\textbf{Student:} Crossover is the moment at which a rough-pumped chamber is opened to a cryopump, so that the gas left in the chamber reaches the cold stage as a burst. That stage has a refrigerator behind it. Why should there be a largest burst at all?

\textbf{Lecturer:} Each captured molecule delivers energy, and the refrigerator removes energy at a finite rate. Whatever it has not yet removed warms the stage, and we allow the stage a limited rise in temperature. Throughout, $k$ is Boltzmann's constant, $p$ is a pressure, $P$ is a power, a dot marks a time derivative, and the valve opens at $t=0$. We need five premises.

\begin{enumerate}
\item The gas is a single ideal species. The chamber has volume $V$, contains no source of gas, and has walls that hold the gas at the reference temperature $T_0$.
\item The second stage of the pump, with its array, has one uniform temperature $T$ and a heat capacity $C(T)>0$. It starts at $T_1$. A burst is called acceptable if $T$ at no time exceeds a prescribed ceiling $T_2>T_1$.
\item The gas passes a first-stage baffle, which captures none of it, and reaches the second stage at a fixed temperature $T_g$. It arrives as a continuum stream whose kinetic energy of flow we set to zero, as we do the amount of gas in transit. Every arriving molecule sticks, and $N(t)$ is the number captured since the valve opened.
\item The new frost shares the temperature of the stage and is assigned no volume. Its energy per molecule, $u_f(T)$, does not decrease as $T$ rises. Frost from earlier bursts stays in place and is counted in $C$.
\item The net cooling power $P$ is the heat removed by the refrigerator per unit time, minus every heat input other than the energy carried by the captured molecules. Above $T_1$ it has a constant value $P_c>0$. At $T_1$ a heater supplies whatever is needed to keep the stage from cooling further, so that $P\le P_c$ at all times.
\end{enumerate}

\textbf{Student:} Before the valve opens the temperature is steady, so the net cooling power is zero. How can there be any to spare?

\textbf{Lecturer:} In that steady state the heater dissipates $P_c$. When gas arrives the heater backs off, and it is off altogether once the stage is above $T_1$. The spare power is the power that the heater gives up.

We measure the burst by the chamber pressure $p_b$ at the moment of opening. By the ideal gas law, a burst of $N_b$ molecules has the size
\begin{equation}\label{eq:size}
(pV)_b = p_bV = N_b\,kT_0 .
\end{equation}
The task is therefore to bound the number of molecules.

\textbf{Student:} Then I would multiply that number by the internal energy that a molecule loses on freezing. Why should an enthalpy come into it?

\textbf{Lecturer:} Draw a boundary around the stage and its frost. A molecule crossing it brings its mean internal energy $u_g$. In addition, the gas behind pushes it across, doing work equal to the local pressure times the volume per molecule, which for an ideal gas is $kT_g$. The energy entering per molecule is thus the enthalpy
\begin{equation}\label{eq:hg}
h_g = u_g(T_g)+kT_g .
\end{equation}
It is constant in time because $T_g$ is fixed. With $U(T)$ the energy of the stage, so that $dU/dT=C$, the first law for this open system reads
\begin{equation}\label{eq:first}
\frac{d}{dt}\bigl[U(T)+N u_f(T)\bigr] = h_g\dot N-P .
\end{equation}
Carrying out the derivative and collecting the terms in $\dot N$ gives
\begin{equation}\label{eq:rate}
\Bigl[C(T)+N\frac{du_f}{dT}\Bigr]\dot T = \bigl[h_g-u_f(T)\bigr]\dot N-P .
\end{equation}

\textbf{Student:} Now the heat capacity grows as frost accumulates, and the energy released per molecule changes as the stage warms. Don't we need the whole temperature history?

\textbf{Lecturer:} We do not, because the left side of \eqref{eq:first} is a total derivative. Integrate it from $0$ to $t$, using $N(0)=0$ and $T(0)=T_1$:
\begin{equation}
U\bigl(T(t)\bigr)-U(T_1)+N(t)\,u_f\bigl(T(t)\bigr) = h_gN(t)-\int_0^t P\,dt' .
\end{equation}
Write the difference of the two values of $U$ as an integral of $C$ and rearrange:
\begin{equation}\label{eq:balance}
N(t)\bigl[h_g-u_f\bigl(T(t)\bigr)\bigr] = \int_{T_1}^{T(t)}C(T')\,dT'+\int_0^t P\,dt' .
\end{equation}
The frost enters through its present state alone. Now define two constants,
\begin{equation}\label{eq:defs}
h = h_g-u_f(T_2),\qquad Q=\int_{T_1}^{T_2}C(T)\,dT ,
\end{equation}
and take $h>0$, so that capture releases energy. Since the frost has no volume, its energy equals its enthalpy. Hence $h$ is the enthalpy released per molecule in going from gas at $T_g$ to frost at $T_2$, and it includes both the cooling of the gas and its condensation. The quantity $Q$ is the heat that the stage can store below its ceiling.

\textbf{Student:} The first molecules land at $T_1$. Why is the frost evaluated at $T_2$?

\textbf{Lecturer:} Those molecules release $h_g-u_f(T_1)$ on landing, but they take back $u_f(T_2)-u_f(T_1)$ as the stage warms to the ceiling, which leaves $h$. For an acceptable burst, $T(t)\le T_2$ gives $u_f(T(t))\le u_f(T_2)$, so the left side of \eqref{eq:balance} is at least $hN(t)$. On the right, the first integral is at most $Q$ because $C$ is positive, and the second is at most $P_ct$ by the fifth premise. Therefore
\begin{equation}\label{eq:cond}
hN(t)\le Q+P_ct\qquad\text{for every } t\ge0 .
\end{equation}
The inequality is strict whenever $T(t)<T_2$, so equality means that the stage is at its ceiling. Multiply by $kT_0/h$ and convert the number of molecules as in \eqref{eq:size}. The amount of gas that the stage can accept within a time $t$ is at most
\begin{equation}\label{eq:main}
\boxed{\;(pV)_{\max}=\frac{kT_0}{h}\left[\int_{T_1}^{T_2}C(T)\,dT+P_c\,t\right]\;}
\end{equation}
The bracket is the energy that can be stored or removed, and $kT_0/h$ is a pure number, so the result has the dimension of pressure times volume.

\textbf{Student:} The gas arrives at $T_g$, yet your formula shows $T_0$. And what if the cooling power depends on temperature?

\textbf{Lecturer:} The temperature $T_0$ converts a number of molecules into a pressure--volume product in the chamber. The arrival temperature acts through $h$, while the enthalpy lost between $T_0$ and $T_g$ goes to the baffle. As for the power, the step from \eqref{eq:balance} to \eqref{eq:cond} used nothing about it except $P\le P_c$. For a net power that varies with temperature, \eqref{eq:main} remains an upper bound if $P_c$ stands for its greatest value at or below the ceiling.

\textbf{Student:} An upper bound could be far too generous. Can a burst of that size actually be accepted?

\textbf{Lecturer:} Return to the fifth premise as stated, and suppose that the arrival rate $\dot N$ never increases after the valve opens. I claim that \eqref{eq:cond} is then sufficient as well as necessary. By \eqref{eq:rate}, the heater is on when the stage is at $T_1$ and
\begin{equation}
\bigl[h_g-u_f(T_1)\bigr]\dot N<P_c .
\end{equation}
Once this is true it stays true, since the rate cannot rise again, and the stage remains at $T_1$ from then on. So if $T(t)>T_2$ at some time, the heater has been off from the start and $P=P_c$ throughout. At that time $u_f(T(t))\ge u_f(T_2)$, and \eqref{eq:balance} gives
\begin{equation}
hN(t)\ge\int_{T_1}^{T(t)}C(T')\,dT'+P_ct>Q+P_ct .
\end{equation}
Any overshoot of the ceiling thus violates \eqref{eq:cond}, which proves the claim.

Now admit $N_b=(Q+P_ct_b)/h$ molecules at a uniform rate during a time $t_b$. For $0\le t\le t_b$,
\begin{equation}
hN(t)-P_ct=(Q+P_ct_b)\frac{t}{t_b}-P_ct=Q\,\frac{t}{t_b}\le Q .
\end{equation}
After $t_b$ the number $N$ is constant and the left side decreases. The burst is acceptable, it brings the stage to $T_2$ at $t_b$, and its size is \eqref{eq:main} with $t=t_b$. The bound is attained.

\textbf{Student:} But a chamber does not empty at a uniform rate, and its pressure never reaches zero in a finite time. If I put an infinite time into \eqref{eq:main}, any burst seems to pass.

\textbf{Lecturer:} Condition \eqref{eq:cond} has to hold at every instant, so we must find the instant at which it is tightest. Add the premise of a constant pumping speed $S$, defined as the volume of gas, at the pressure and temperature of the chamber, that leaves per unit time. Then $V\dot p=-Sp$, and
\begin{equation}\label{eq:pump}
p(t)=p_b\,e^{-t/\tau},\qquad N(t)=N_b\bigl(1-e^{-t/\tau}\bigr),\qquad \tau=\frac{V}{S}.
\end{equation}
The arrival rate decreases, so \eqref{eq:cond} is necessary and sufficient. Introduce
\begin{equation}\label{eq:x}
x=\frac{hN_b}{P_c\tau},
\end{equation}
which is the initial value of $h\dot N$ divided by the spare power. The condition becomes
\begin{equation}\label{eq:g}
g(t)\equiv hN(t)-P_ct=P_c\tau\Bigl[x\bigl(1-e^{-t/\tau}\bigr)-\frac{t}{\tau}\Bigr]\le Q ,
\end{equation}
and the slope of $g$ is
\begin{equation}
\dot g=P_c\bigl(x\,e^{-t/\tau}-1\bigr).
\end{equation}
For $x\le1$ the function $g$ falls from its initial value of zero, and the burst is acceptable. For $x>1$ the slope changes sign once, from positive to negative, at $t=\tau\ln x$. There $e^{-t/\tau}=1/x$, so the maximum is
\begin{equation}\label{eq:gmax}
g_{\max}=P_c\tau\,(x-1-\ln x).
\end{equation}
The expression $x-1-\ln x$ vanishes at $x=1$, has the positive derivative $1-1/x$ beyond it, and grows without limit. The largest acceptable burst therefore belongs to the unique root $x_*>1$ of
\begin{equation}\label{eq:root}
x_*-1-\ln x_*=q,\qquad q=\frac{Q}{P_c\tau}.
\end{equation}

\textbf{Student:} That is a transcendental equation. What has become of \eqref{eq:main}?

\textbf{Lecturer:} Solve \eqref{eq:root} for the leading $x_*$ and multiply by $P_c\tau$. With \eqref{eq:x} this gives
\begin{equation}
hN_b=P_c\tau x_*=Q+P_c\tau\,(1+\ln x_*).
\end{equation}
The largest burst is thus \eqref{eq:main} with a definite time inserted:
\begin{equation}\label{eq:eff}
(pV)_{\max}=\frac{kT_0}{h}\bigl[Q+P_c\,t_{\mathrm{eff}}\bigr],\qquad t_{\mathrm{eff}}=t_*+\tau,\qquad t_*=\tau\ln x_* .
\end{equation}
At $t_*$ condition \eqref{eq:cond} is an equality, so the stage touches its ceiling, having captured $(Q+P_ct_*)/h$ molecules. The chamber then still holds $N_b/x_*=P_c\tau/h$ molecules. They arrive with $h\dot N<P_c$ and cause no overshoot, and they account for the extra $\tau$ in $t_{\mathrm{eff}}$.

\textbf{Student:} Then a lower pumping speed ought to let me accept more gas, although the refrigerator is the same.

\textbf{Lecturer:} It does. From \eqref{eq:root} we have $dx_*/dq=x_*/(x_*-1)$, and at fixed $Q$ and $P_c$ we have $dq/d\tau=-q/\tau$. Hence
\begin{equation}
\frac{d(hN_b)}{d\tau}=P_c\Bigl[x_*-\frac{q\,x_*}{x_*-1}\Bigr]=P_c\,\frac{x_*\ln x_*}{x_*-1}>0 .
\end{equation}
In the opposite direction, $\tau\to0$ sends $q$ and $x_*$ to infinity. The refrigerator's share of the bracket in \eqref{eq:eff}, which is $(1+\ln x_*)/x_*$, then tends to zero. What remains is the limit for a sudden burst,
\begin{equation}\label{eq:sudden}
(pV)_0=\frac{kT_0}{h}\,Q .
\end{equation}
A burst no larger than this satisfies \eqref{eq:cond} at any pumping speed.

\textbf{Student:} We still need $Q$. Can I take one value of the heat capacity and multiply by the temperature rise?

\textbf{Lecturer:} We have to integrate, because the heat capacity of our model array depends on temperature. Take $N_a$ atoms forming a Debye solid with a constant Debye temperature $\Theta$. The thermal energy of its lattice is
\begin{equation}\label{eq:debye}
U_D=9N_ak\,\frac{T^4}{\Theta^3}\int_0^{\Theta/T}\frac{y^3\,dy}{e^y-1}.
\end{equation}
For $T\ll\Theta$ we extend the integral to infinity, where its value is $\pi^4/15$, and obtain $U_D=(3\pi^4/5)N_akT^4/\Theta^3$. Add one free electron per atom, with a Fermi temperature $T_F\gg T$, and represent the electrons by the linear term of Sommerfeld's heat capacity. Differentiating $U_D$ and adding that term gives
\begin{equation}\label{eq:C}
C(T)=N_ak\left[\frac{12\pi^4}{5}\frac{T^3}{\Theta^3}+\frac{\pi^2}{2}\frac{T}{T_F}\right].
\end{equation}
Integration from $T_1$ to $T_2$ yields
\begin{equation}\label{eq:Q}
Q=N_ak\left[\frac{3\pi^4}{5}\,\frac{T_2^4-T_1^4}{\Theta^3}+\frac{\pi^2}{4}\,\frac{T_2^2-T_1^2}{T_F}\right].
\end{equation}
Because of the fourth powers, a start at $T_1=T_2/2$ already provides $15/16$ of the lattice storage that a start from absolute zero would provide.

\textbf{Student:} What does all this give for a small copper array on a weak second stage?

\textbf{Lecturer:} Let the stage consist of 0.2 kg of copper, free of earlier frost, with an atomic mass of 63.546 amu, so that $N_ak$ is 26.2 J/K. For $\Theta$ we use 343 K, the compiled value listed by Wikipedia. We assume a Fermi temperature of 80000 K and a spare power of 0.5 W. The stage starts at 10 K and has its ceiling at 20 K. The chamber has a volume of 0.05 m$^3$ and is at 300 K, and we assume a pumping speed of 0.025 m$^3$/s, which makes $\tau$ equal to 2 s.

For the gas, take classical rigid diatomic molecules with $u_g=\frac52kT_g$, arriving at an assumed temperature of 80 K. For the frost, take a constant $u_f=-\varepsilon$, with an assumed binding energy $\varepsilon$ of 70 meV. The results that follow belong to this model and its assumed parameters. Equations \eqref{eq:hg} and \eqref{eq:defs} give
\begin{equation}
h=\varepsilon+\tfrac72\,kT_g ,
\end{equation}
which is 94.1 meV, so the factor $kT_0/h$ is 0.275.

In \eqref{eq:Q} the lattice contributes 5.69 J and the electrons 0.242 J, so $Q$ is 5.93 J. Keeping the finite upper limit in \eqref{eq:debye} would lower the lattice part by 0.0035 per cent. By \eqref{eq:sudden}, the limit for a sudden burst is 1.63 Pa\,m$^3$.

For the actual pumping speed $q$ is 5.93, and the root $x_*$ of \eqref{eq:root} is 9.14. The stage touches its ceiling after 4.43 s, and $t_{\mathrm{eff}}$ is 6.43 s. The refrigerator adds 3.21 J to the bracket in \eqref{eq:eff}, which is 35.1 per cent of the total, so storage in the array is the larger part.

\textbf{Student:} I would have skipped the root and put into \eqref{eq:main} the time the pressure needs to fall to one hundredth, $t=\tau\ln100$, which is 9.21 s. Would that do?

\textbf{Lecturer:} It would admit 2.89 Pa\,m$^3$. With $u_f$ constant and the heater off, \eqref{eq:balance} says that $g(t)$ is the heat stored in the stage, and for your burst \eqref{eq:gmax} gives a maximum of 7.18 J, which exceeds $Q$. Solving \eqref{eq:Q} for the upper temperature at that stored heat gives 20.9 K, above the ceiling. The largest acceptable burst for this model is the value of \eqref{eq:eff}, 2.51 Pa\,m$^3$, so the chamber must be roughed down to 50.2 Pa or less before the valve is opened.

Equation \eqref{eq:eff} gives the largest burst at other pumping speeds too, and the figure plots it against $S$ for the same gas and chamber, with $Q$ held at 5.93 J and $P_c$ at 0.5 W. As the pumping becomes faster, the refrigerator has less time to act, and the curve falls toward the sudden limit of 1.63 Pa\,m$^3$. Your estimate lies close to it at the highest speeds shown, but admits more and more excess gas as the pumping becomes slower.

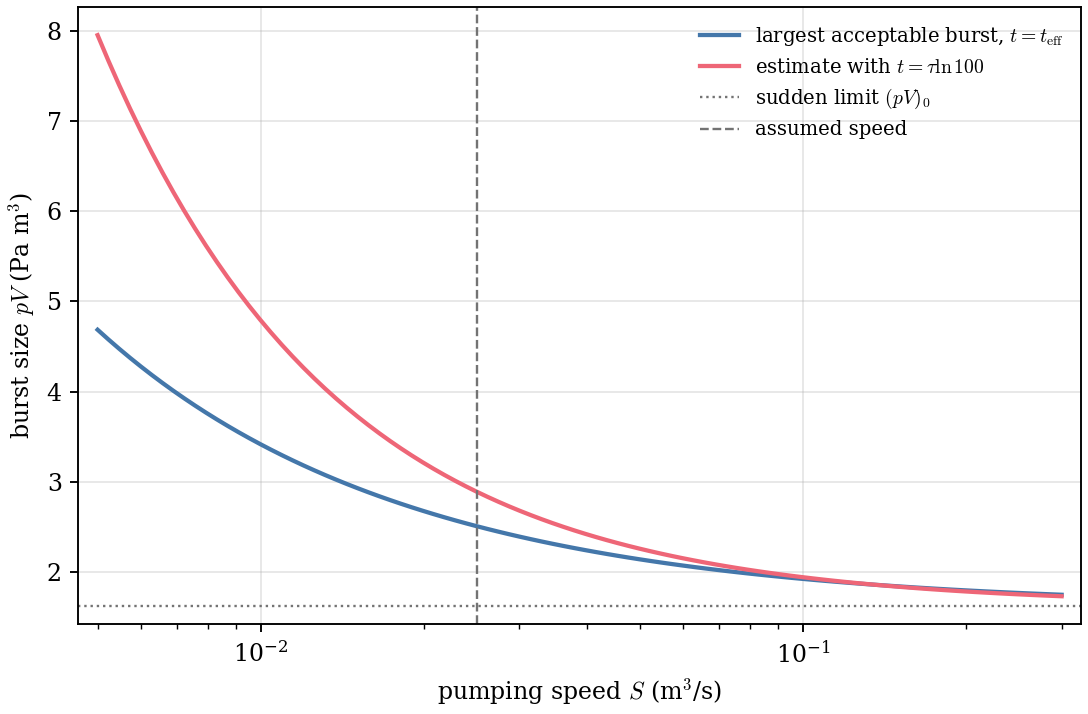

